LANDAU–ZENER CAPTURE CROSS SECTION, INTEGRATED OVER IMPACT PARAMETER

1. Model and result

A doubly charged ion takes the electron from a hydrogen atom, as in O²⁺ + H → O⁺ + H⁺. We keep two orthonormal diabatic states, that is, electronic states coupled by an off-diagonal element H₁₂ of the Hamiltonian and not by derivatives with respect to the internuclear distance R. State 1 is the entrance channel and carries all the incoming flux. State 2 is one product channel, in which an energy Q > 0 is released and two singly charged ions repel each other. With κ = e²/(4πε₀), the model potentials are

V₁ = 0,   V₂ = κ/R − Q.

They cross at Rₓ = κ/Q. Near the crossing we take H₁₂ as a positive constant and linearise:

V₂ − V₁ = −F(R − Rₓ),   F = |ΔF| = κ/Rₓ².   (1)

The reduced mass is μ, the initial relative speed is v, the collision energy is E = μv²/2 and the wave number is k = μv/ħ. The exponential integrals are Eₙ(β) = ∫₁^∞ x⁻ⁿ exp(−βx) dx, so that dEₙ/dβ = −Eₙ₋₁ and E₀ = exp(−β)/β. In terms of

g = 2πH₁₂²/(ħvF),   (2)

the capture cross section, averaged over the interference phase, is

σ = 4πRₓ² G(g),   G(g) = E₃(g) − E₃(2g).   (3)

Route A obtains (3) from a time-dependent perturbation series along a classical path. Route B obtains it from stationary partial waves solved in momentum space.

2. Route A: classical path and perturbation series

Step A1. The path. The nuclei follow the straight line R² = b² + v²t², with impact parameter b. For b < Rₓ they pass the crossing twice, each time with radial speed

u = v√(1 − b²/Rₓ²).   (4)

Paths with b > Rₓ miss the crossing and are assigned no capture.

Step A2. One passage. Reset the time origin to the inward passage and hold u constant, so that V₂ − V₁ = Fut. Let c₁ and c₂ be the amplitudes of the two states, with the phase factors exp(−i∫Vⱼ dt/ħ) taken out. With τ = t√(Fu/ħ) and λ = H₁₂/√(ħFu), the Schrödinger equation reads

i dc₁/dτ = λ exp(−iτ²/2) c₂,
i dc₂/dτ = λ exp(+iτ²/2) c₁.   (5)

Start from c₁ = 1 and c₂ = 0 at τ = −∞ and iterate. A contribution to c₁ contains an even number 2n of jumps between the states, so

c₁(∞) = Σₙ (−λ²)ⁿ Iₙ,

Iₙ = ∫ exp[(i/2) Σⱼ (τ₂ⱼ₋₁² − τ₂ⱼ²)] dτ₁ … dτ₂ₙ.

Here I₀ = 1, j runs from 1 to n, and the integral covers τ₁ < τ₂ < … < τ₂ₙ.

Step A3. Summing the series. Introduce the duration sⱼ of the j-th stay in state 2, and its starting time yⱼ on a clock that stops during those stays:

sⱼ = τ₂ⱼ − τ₂ⱼ₋₁,   yⱼ = τ₂ⱼ₋₁ − (s₁ + … + sⱼ₋₁).

The transformation is triangular with unit Jacobian. The domain becomes sⱼ > 0 and y₁ < … < yₙ, and the exponent becomes

−i Σⱼ sⱼyⱼ − (i/2)(Σⱼ sⱼ)².

This expression is unchanged when the pairs (sⱼ, yⱼ) are permuted. We may therefore let every yⱼ run over the whole real axis and divide by n!. We define the oscillatory integrals with a convergence factor exp(−ηyⱼ²) for each j and take η → 0 at the end. Each y integral then gives

∫ exp(−isy − ηy²) dy = √(π/η) exp(−s²/(4η)).

This Gaussian has area π on the half-line s > 0 and contracts to s = 0, where the remaining factor exp[−(i/2)(Σⱼ sⱼ)²] equals 1. Hence Iₙ = πⁿ/n! and c₁(∞) = exp(−πλ²). The probability of staying in the same diabatic state is

p = exp(−2πλ²) = exp[−g/√(1 − b²/Rₓ²)].   (6)

Equations (5) conserve |c₁|² + |c₂|², so the probability of switching is 1 − p. Exchanging the two states, or reversing the slope for the outward passage, gives the complex conjugate equations with the sign of c₂ changed. The same p therefore holds for either state and either passage.

Step A4. Two passages. Capture occurs along two histories: switch on the way in and stay on the way out, or stay on the way in and switch on the way out. Each has an amplitude of modulus √(p(1 − p)). The cross term between them is proportional to the cosine of their relative phase. Averaging uniformly over that phase leaves

P(b) = 2p(1 − p).   (7)

Step A5. The integral over b. The cross section is σ = 2π∫P(b) b db, taken from 0 to Rₓ. Substitute x = 1/√(1 − b²/Rₓ²), which runs from 1 to ∞. Then b² = Rₓ²(1 − x⁻²), b db = Rₓ² x⁻³ dx and p = exp(−gx), so

σ = 4πRₓ² ∫₁^∞ [exp(−gx) − exp(−2gx)] x⁻³ dx = 4πRₓ² [E₃(g) − E₃(2g)].

This is (3).

3. Route B: stationary partial waves in momentum space

Step B1. Radial equations. The potentials and the coupling are independent of the direction of the internuclear axis, so the orbital quantum number ℓ is conserved. The radial functions χ₁/R and χ₂/R obey

−(ħ²/2μ)χ₁″ + [V₁ + ħ²ℓ(ℓ + 1)/(2μR²) − E]χ₁ + H₁₂χ₂ = 0

and the same equation with the channel labels exchanged. With the scattering matrix S normalised to unit flux, the partial-wave formula for an inelastic cross section is

σ = (π/k²) Σ (2ℓ + 1)|S₂₁(ℓ)|².   (8)

Put z = R − Rₓ and L = ℓ + 1/2. Replace ℓ(ℓ + 1) by L² (the Langer replacement) and, near the crossing, hold the centrifugal term at its value at Rₓ. Both channels then have the same radial wave number K at the crossing:

K² = k² − L²/Rₓ².   (9)

Waves with L ≥ kRₓ are assigned S₂₁ = 0.

Step B2. Solution near the crossing. Write χⱼ(z) = ∫φⱼ(q) exp(iqz) dq, so that multiplication by z becomes i d/dq. With w(q) = ħ²(q² − K²)/(2μ) and the linear potential (1), the radial equations become

wφ₁ + H₁₂φ₂ = 0,
wφ₂ − iF dφ₂/dq + H₁₂φ₁ = 0.

Eliminating φ₁ leaves one equation of first order, iF dφ₂/dq = (w − H₁₂²/w)φ₂. Partial fractions integrate it, with a constant C:

φ₂ = C exp(−iθ) [(q − K)/(q + K)]^(iν),   (10)

θ = ħ²(q³/3 − K²q)/(2μF),   ν = μH₁₂²/(ħ²FK).

Step B3. Flux in channel 2. Away from the crossing and from the turning point we evaluate χ₂ by stationary phase. The condition dθ/dq = z gives Fz = w(q). As q increases along the real axis, it describes an incoming wave outside the crossing (q < −K), an incoming wave inside it (−K < q < 0), an outgoing wave inside it (0 < q < K) and an outgoing wave outside it (q > K). Each wave has squared amplitude 2π|φ₂|²/|θ″| and speed ħ|q|/μ. Since θ″ = ħ²q/(μF), its flux has magnitude

j₂ = 2πF|φ₂|²/ħ.   (11)

By (10), |φ₂| is constant on the real axis between the branch points q = ±K and beyond them. The flux changes at q = −K, the inward passage, and at q = +K, the outward passage.

Step B4. Boundary conditions. The same two points are singularities of φ₁ = −H₁₂φ₂/w and generate the waves exp(±iKz) of channel 1. The factor exp(iqz) decays in the upper half-plane for z > 0 and in the lower half-plane for z < 0. A contour passing below a branch point therefore produces its wave at z > 0, and a contour passing above produces it at z < 0. We pass above −K and below +K. Both waves in channel 1 then travel away from the crossing, and all incoming flux is in channel 2.

Above −K, the argument of q + K falls from π to 0. Below +K, the argument of q − K rises from −π to 0. In each case (10) shows that |φ₂| is multiplied by exp(−πν). The fraction of flux that stays in channel 2 at each passage is thus

p = exp(−2πν) = exp(−gk/K).   (12)

To find the flux in channel 1, put ζ = q − K and u = ħK/μ. Near ζ = 0 we have w = ħuζ and φ₂ = Bζ^(iν), where |B| is the value of |φ₂| after the passage. Hankel's integral for the gamma function, with |Γ(1 − iν)|² = πν/sinh(πν), gives for z > 0

|∫ζ^(iν − 1) exp(iζz) dζ|² = 4π² exp(πν)/|Γ(1 − iν)|² = 2π[exp(2πν) − 1]/ν.

Multiplying by u|H₁₂B/(ħu)|² gives j₁ = (2πF|B|²/ħ)[exp(2πν) − 1]. By (11) and (12), this equals the flux that channel 2 loses at that passage. At q = −K the integral is the complex conjugate, and the same balance holds.

Step B5. The scattering matrix. Flux conservation makes each passage a unitary 2 × 2 matrix, and (12) fixes the moduli of its elements. Up to phases of the incoming and outgoing waves, the inward passage is the matrix M with rows (√p, −√(1 − p)) and (√(1 − p), √p), and the outward passage is its transpose Mᵀ. Inside the crossing each channel is totally reflected. Collect all phases gained between the passages into a difference 2Φ. Up to outer phase factors,

S = Mᵀ diag(exp(iΦ), exp(−iΦ)) M,

|S₂₁|² = 4p(1 − p) sin²Φ.   (13)

We replace sin²Φ by its mean value 1/2.

Step B6. The sum over ℓ. For kRₓ ≫ 1 we replace the sum (8) by an integral over L, with weight 2L dL. Equation (9) gives L dL = −Rₓ² K dK. With ξ = K/k,

σ = 4πRₓ² [J(g) − J(2g)],   J(β) = ∫₀¹ ξ exp(−β/ξ) dξ.

Three derivatives with respect to β turn the integrand into a total derivative in ξ:

J‴(β) = −∫₀¹ ξ⁻² exp(−β/ξ) dξ = −exp(−β)/β.

The third derivative of E₃ is −E₀, the same function. The difference J − E₃ is therefore a polynomial of degree at most two. Both functions vanish as β → ∞, so J = E₃, and (3) follows again.

4. What each route assumes

Define the half-width of the crossing zone as δ = max(√(ħu/F), H₁₂/F). The first length is the distance covered in one unit of τ. The second is the distance from Rₓ at which |V₂ − V₁| equals H₁₂.

Both routes assume:
• Two states, one isolated crossing and a flat entrance potential, with no transitions away from the crossing.
• A narrow zone, δ ≪ Rₓ, across which the potential difference is linear and H₁₂ is constant.
• An interference phase that is uniformly distributed over the collisions contributing to σ.

Route A also assumes:
• Classical nuclei (kRₓ ≫ 1) on one straight path shared by both states.
• A constant radial speed across the zone, with Fδ ≪ μu²/2.
• Passages separated well enough for each to be extended over −∞ < τ < ∞.

Route B treats the nuclei as waves and assumes:
• The Langer replacement, and a centrifugal term that is constant across the zone.
• Turning points outside the zone, which for the linear potential means Fδ ≪ μu²/2, and total reflection in both channels.
• No capture by tunnelling for L ≥ kRₓ, and enough partial waves (kRₓ ≫ 1) to replace the sum by an integral.

The correspondence b = L/k turns (9) into (4) and gives ν = λ², so (6) and (12) agree collision by collision. In route B the potentials inside the crossing enter through Φ, which is averaged out. The Coulomb deflection of the products, omitted in route A, therefore leaves (3) unchanged under route B's premises.

Both routes apply their premises down to u = 0. For a fraction ε between 0 and 1, the collisions with u < εv fill a ring of area πε²Rₓ². Since 2p(1 − p) ≤ 1/2, these grazing collisions supply at most πε²Rₓ²/2 of the cross section (3).

5. The maximum

Differentiating (3) gives

G′(g) = 2E₂(2g) − E₂(g) = g ∫ [2exp(−2x) − exp(−x)] x⁻² dx,

with the integral taken from g to ∞. The integrand is positive for x < ln 2 and negative for x > ln 2. As g increases, the integral falls from +∞ to a negative minimum at ln 2 and then rises towards zero. G′ thus has a single zero g*, which is the maximum of G. Solving E₂(g) = 2E₂(2g) numerically gives

g* = 0.424,   maximum σ = 0.452 πRₓ².

A given crossing reaches this maximum at the speed v = 2πH₁₂²/(ħFg*). At g = g* and kRₓ = 300, the phase-averaged sum (8), added term by term, gives σ/(πRₓ²) = 0.4524, against 0.4524 from (3).

For g → 0, G′ tends to E₂(0) = 1, so σ approaches 4πRₓ²g and falls as 1/v. For g → ∞, σ approaches 4πRₓ² exp(−g)/g.

6. Reaction window of a model O²⁺ + H system

Take ions of mass 16 amu striking hydrogen atoms of mass 1 amu at rest, as a model of O²⁺ ions accelerated through the atomic hydrogen of a process plasma. Treat Q as a free parameter, with one product channel at a time. Each channel has a constant coupling across its zone, with a value set by the position of its crossing:

H₁₂ = H₀ exp(−Rₓ/a),   for Rₓ > a.

The values H₀ = 100 eV and a = 0.06 nm are assumed, so the numbers below belong to the model and not to particular levels of O⁺. Equations (1) and (2) give

g = 2πH₀²Rₓ² exp(−2Rₓ/a)/(ħvκ),

which decreases with Rₓ for Rₓ > a. A large Q means a close crossing and large g: the system switches at both passages and leaves in state 1. A small Q means a distant crossing and small g: the system stays in state 1 throughout. Capture is concentrated between these limits. We define the reaction window as the range of Q in which σ exceeds half its peak value at fixed v.

Setting the derivative of Rₓ²G with respect to Rₓ to zero gives the condition for the peak:

gG′(g)/G(g) = a/(Rₓ − a).

The right side is positive, so the peak over Q lies at g < g*. Solving this condition and the half-height condition gives the following values, with Q, Rₓ, g and σ taken at the peak.

Ion energy (eV) | v (km/s) | Q (eV) | Rₓ (nm) | g | σ (nm²) | Window (eV)
50 | 24.6 | 3.38 | 0.426 | 0.335 | 0.253 | 2.95 to 3.77
200 | 49.1 | 3.58 | 0.402 | 0.329 | 0.225 | 3.10 to 4.02
800 | 98.2 | 3.81 | 0.378 | 0.322 | 0.198 | 3.26 to 4.32

For the middle row at b = 0, the ratios that enter the premises of section 4 are δ/Rₓ = 0.15, Fδ/E = 0.046 and kRₓ = 293. Across the three rows, a higher speed moves the peak to a closer crossing with stronger coupling. The window shifts to larger Q and widens, and the peak cross section decreases.

Ion energies of 50, 200 and 800 eV are compared in the figure, which shows the cross section (3) against Q with H₀ = 100 eV and a = 0.06 nm held fixed. Each curve falls off at small Q, where the system stays in state 1, and at large Q, where it switches at both passages. The peak moves only from 3.38 to 3.81 eV, less than the width of any of the windows, so channels with Q between 3.26 and 3.77 eV lie inside the window at all three energies.

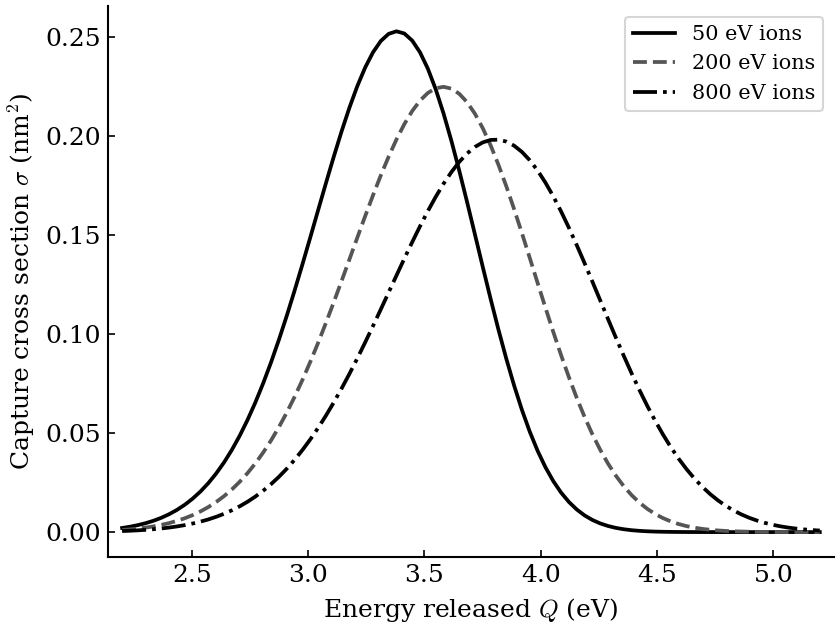

